# Edge grooving of a polishing pad by a sinusoidal conditioner sweep

## Problem

On a benchtop polisher a conditioner holder sweeps along one radius of a rotating pad. The centre of the conditioner stands at

$$\rho(t)=r_0+A\sin\omega t,\qquad r_0>A,$$

and the conditioner does not spin about its own axis. The data of this model system are:

| Quantity | Symbol | Value |
|---|---|---|
| Sweep amplitude | $A$ | 30 mm |
| Mean radius of the sweep | $r_0$ | 80 mm |
| Pad rotation frequency | $\Omega/2\pi$ | 1 s⁻¹ |
| Sweep frequency | $\omega/2\pi$ | 0.1 s⁻¹ |
| Down force | $F$ | 20 N |
| Pad wear coefficient (assumed) | $K$ | 2.5 × 10⁻¹¹ Pa⁻¹ |
| Disc radius, parts (d) and (e) | $a$ | 3 mm |
| Conditioning time, part (e) | $t_c$ | 15000 s |

The pad wears by Archard's law: the volume removed equals $K$ times force times sliding distance. $K$ and $F$ stay constant.

(a) For a conditioner of vanishing size, find the pad wear rate $W(r)$, averaged over a sweep cycle and around the circle of radius $r$. Evaluate it at $r_0$ and at 1 mm inside the outer turning radius $r_0+A$.

(b) Find the mean of $W$ over the outermost 1 mm of the swept range.

(c) The sweep speed is left out of the sliding speed in (a). Find the largest relative change in $W$ when it is kept.

(d) Replace the point by a flat disc of radius $a$ with uniform pressure. To leading order in $a/A$ and $a/r$, find where the wear rate peaks and how high the peak is.

(e) How deep is the groove at the outer peak, measured from the pad surface at $r_0$, after the time $t_c$?

## Solution, as comments on its lines

### (a) The point conditioner

> "The conditioner spends most time near its turning points."

**Comment 1: how much time.** Let $x=r-r_0$. In one period $2\pi/\omega$ the conditioner crosses each interior radius twice, once outward and once inward. Its radial speed there is $|\dot\rho|=\omega\sqrt{A^2-x^2}$. The fraction of the cycle spent between $r$ and $r+dr$ is therefore

$$P(r)\,dr=\frac{\omega}{2\pi}\,\frac{2\,dr}{\omega\sqrt{A^2-x^2}}=\frac{dr}{\pi\sqrt{A^2-x^2}} .$$

The factor 2 counts the two crossings. The sweep frequency cancels.

> "Multiply by the wear rate and average."

**Comment 2: which average.** With the sweep speed left out, the pad slides under the conditioner at speed $\Omega r$, so volume is removed at the rate $KF\Omega r$. The ring between $r$ and $r+dr$ receives this rate during the fraction $P\,dr$ of the cycle. Its area is $2\pi r\,dr$. The mean depth removed per unit time is

$$W(r)=\frac{KF\Omega r\,P(r)\,dr}{2\pi r\,dr}=\frac{KF\Omega}{2\pi^2\sqrt{A^2-(r-r_0)^2}},\qquad |r-r_0|<A .$$

Outside this range $W=0$.

**Comment 3: where the radius went.** A larger radius gives faster sliding but also a longer circumference. Both are proportional to $r$, and they cancel. The profile is therefore symmetric about $r_0$, although the pad moves faster at the outer edge.

**Comment 4: units.** $K$ in Pa⁻¹ is m² N⁻¹. Then $KF\Omega/A$ has the unit (m² N⁻¹)(N)(s⁻¹)/m = m s⁻¹, a depth per time.

At the middle of the sweep,

$$W_0=W(r_0)=\frac{KF\Omega}{2\pi^2A},$$

which gives $W_0$ = 5.31 nm/s. At 1 mm inside the turning radius the rate is 20.7 nm/s, which is 3.91 times $W_0$.

### (b) The outermost band

> "The singularity is integrable."

**Comment 5: what that buys.** The rate diverges at $r_0+A$, but the volume removed from any band next to it is finite. For a band of width $\delta$, the mean over radius is

$$\overline W=\frac1\delta\int_{A-\delta}^{A}\frac{KF\Omega\,dx}{2\pi^2\sqrt{A^2-x^2}}
=\frac{KF\Omega}{2\pi^2\delta}\arccos\!\left(1-\frac{\delta}{A}\right).$$

For $\delta$ = 1 mm this is 41.2 nm/s, or 7.77 times $W_0$.

**Comment 6: a check by hand.** For $\delta\ll A$, $\arccos(1-\delta/A)\to\sqrt{2\delta/A}$, while the local rate at the inner border of the band tends to $KF\Omega/(2\pi^2\sqrt{2A\delta})$. The ratio of band mean to border value tends to 2, as it must for an inverse square root. The numbers above give 1.989.

### (c) The sweep speed

> "The sliding speed is $\Omega r$."

**Comment 7: the missing component.** The pad moves along the circle and the conditioner moves along the radius. The two velocities are perpendicular, so the sliding speed is $\sqrt{\Omega^2r^2+\dot\rho^2}$. Keeping $\dot\rho$ multiplies $W$ by

$$\sqrt{1+\frac{\omega^2}{\Omega^2}\,q},\qquad q=\frac{A^2-x^2}{(r_0+x)^2}.$$

The largest $q$ follows from completing a square:

$$\frac{A^2}{r_0^2-A^2}-q=\frac{(A^2+r_0x)^2}{(r_0^2-A^2)(r_0+x)^2}\ \ge 0 .$$

Equality holds at $x=-A^2/r_0$. The largest relative change is thus

$$\sqrt{1+\frac{\omega^2A^2}{\Omega^2(r_0^2-A^2)}}-1,$$

which is 0.082 percent here.

**Comment 8: the peaks survive.** At the turning points $q=0$ and the factor is 1. Keeping the sweep speed does not remove the divergence. Within this model a finite contact width does, as part (d) shows.

### (d) The disc of finite radius

> "A finite disc rounds off the peaks."

**Comment 9: the wear rate under a disc.** The pressure is $F/(\pi a^2)$. When the disc centre is at $\rho$, the disc covers an arc of half-angle $\varphi$ on the pad circle of radius $r$. The law of cosines, $a^2=r^2+\rho^2-2r\rho\cos\varphi$, can be written

$$4r\rho\sin^2\frac{\varphi}{2}=a^2-(r-\rho)^2,$$

with $\varphi=0$ when $|r-\rho|\ge a$. A fraction $\varphi/\pi$ of the circle is covered. Since the disc does not spin, every covered point at radius $r$ slides at $\Omega r$, with the sweep speed again left out. Averaging over the cycle gives

$$W_a(r)=\frac{KF\Omega}{\pi a^2}\,\frac{\langle r\varphi\rangle}{\pi}.$$

**Comment 10: the leading form at the edge.** For $a\ll r$, $r\varphi\to\sqrt{a^2-(r-\rho)^2}$. Measure the disc centre inward from the outer turning radius by $y=r_0+A-\rho$. For $y\ll A$, the density of Comment 1 becomes $1/(\pi\sqrt{2Ay})$. Put $y=at^2$ and $r=r_0+A-za$. Then

$$W_a=\frac{KF\Omega}{\pi^3\sqrt{2Aa}}\,G(z),\qquad G(z)=2\int\sqrt{1-(t^2-z)^2}\;dt,$$

where the integral runs over those $t\ge0$ for which the root is real. The singular factor $1/\sqrt y$ has been absorbed by $dy=2at\,dt$, so $G$ is finite.

**Comment 11: where the peak lies.** For $-1<z<1$ the range is $0\le t\le\sqrt{1+z}$. The integrand vanishes at the upper limit, so that limit adds nothing to the derivative:

$$G'(z)=2\int_0^{\sqrt{1+z}}\frac{t^2-z}{\sqrt{S}}\,dt,\qquad S=(1-z+t^2)(1+z-t^2).$$

Substitute $t=\sqrt{1+z}\,\cos\chi$ and set $m=(1+z)/2$. Then $1-z+t^2=2(1-m\sin^2\chi)$, and

$$\int_0^{\sqrt{1+z}}\frac{dt}{\sqrt S}=\frac{\mathcal K(m)}{\sqrt2},\qquad
\int_0^{\sqrt{1+z}}\frac{1-z+t^2}{\sqrt S}\,dt=\sqrt2\,\mathcal E(m).$$

Here $\mathcal K(m)=\int_0^{\pi/2}(1-m\sin^2\chi)^{-1/2}d\chi$ and $\mathcal E(m)=\int_0^{\pi/2}(1-m\sin^2\chi)^{1/2}d\chi$ are the complete elliptic integrals, written with the parameter $m$. Since $t^2-z=(1-z+t^2)-1$,

$$G'(z)=\sqrt2\,\bigl[2\mathcal E(m)-\mathcal K(m)\bigr].$$

As $m$ grows from 0 to 1, $\mathcal E$ falls from $\pi/2$ to 1 and $\mathcal K$ rises from $\pi/2$ without bound. The bracket changes sign once, from plus to minus. For $z\ge1$, $G(z)=\int_{-1}^{1}\sqrt{1-u^2}\,(z+u)^{-1/2}du$ decreases with $z$. The zero of the bracket is therefore the peak:

$$\mathcal K(m_*)=2\,\mathcal E(m_*),\qquad z_*=2m_*-1 .$$

The root is $m_*$ = 0.8261, so $z_*$ = 0.6522. The groove is deepest not at the turning radius of the disc centre but a distance $z_*a$ = 1.96 mm inside it, at $r$ = 108.0 mm. By the symmetry of the leading form, the inner groove lies at 52.0 mm.

**Comment 12: how high the peak is.** Let $J_0=\int dt/\sqrt S$ and $J_2=\int t^2dt/\sqrt S$ over the same range. Differentiation gives

$$\frac{d}{dt}\bigl(t\sqrt S\bigr)=\frac{3S-2(1-z^2)-2zt^2}{\sqrt S}.$$

The function $t\sqrt S$ vanishes at both limits, so

$$3\int\sqrt S\,dt=2(1-z^2)J_0+2zJ_2 .$$

At the peak $G'=0$ means $J_2=z_*J_0$. The right side reduces to $2J_0=\sqrt2\,\mathcal K(m_*)$, and $G(z_*)=2\sqrt2\,\mathcal K(m_*)/3$. Hence

$$W_*=\frac{2\,\mathcal K(m_*)}{3\pi^3}\,\frac{KF\Omega}{\sqrt{Aa}},\qquad
\frac{W_*}{W_0}=\frac{4\,\mathcal K(m_*)}{3\pi}\sqrt{\frac Aa}.$$

With $\mathcal K(m_*)$ = 2.321, the peak rate is 16.5 nm/s, or 3.12 times $W_0$. The ratio grows as $a^{-1/2}$: a disc of one quarter the radius, at the same force, doubles the peak.

The rounding of the outer peak by a finite disc is plotted from the full cycle average of Comment 9, for disc radii of 3 mm and 1.5 mm, with the force, the sweep and the other data of the table held fixed. Both maxima are finite and lie inside the turning radius $r_0+A$ of the disc centre. The smaller disc gives the higher and narrower peak, closer to that radius.

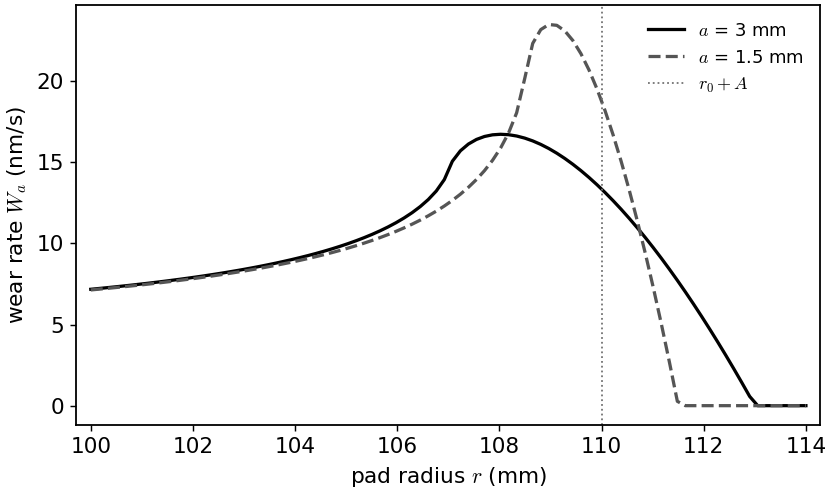

### (e) The groove depth

> "Multiply the difference in rate by the time."

**Comment 13: two rates from the same disc.** Both rates should include the disc. The cycle average of Comment 9, evaluated numerically with the full half-angle $\varphi$ and the full sinusoidal motion, gives:

| Pad radius | Full average | Leading form |
|---|---|---|
| $r_0+A-z_*a$ | 16.7 nm/s | 16.5 nm/s |
| $r_0$ | 5.31 nm/s | 5.31 nm/s |

The two columns differ by 1.2 percent in the first row and by 0.14 percent in the second.

With a uniform disc pressure throughout the wear, the groove depth is

$$d=\bigl[W_a(r_0+A-z_*a)-W_a(r_0)\bigr]\,t_c .$$

For $t_c$ = 15000 s this gives $d$ = 0.171 mm. The depth is proportional to the assumed $K$, while the ratio of the two rates does not depend on it.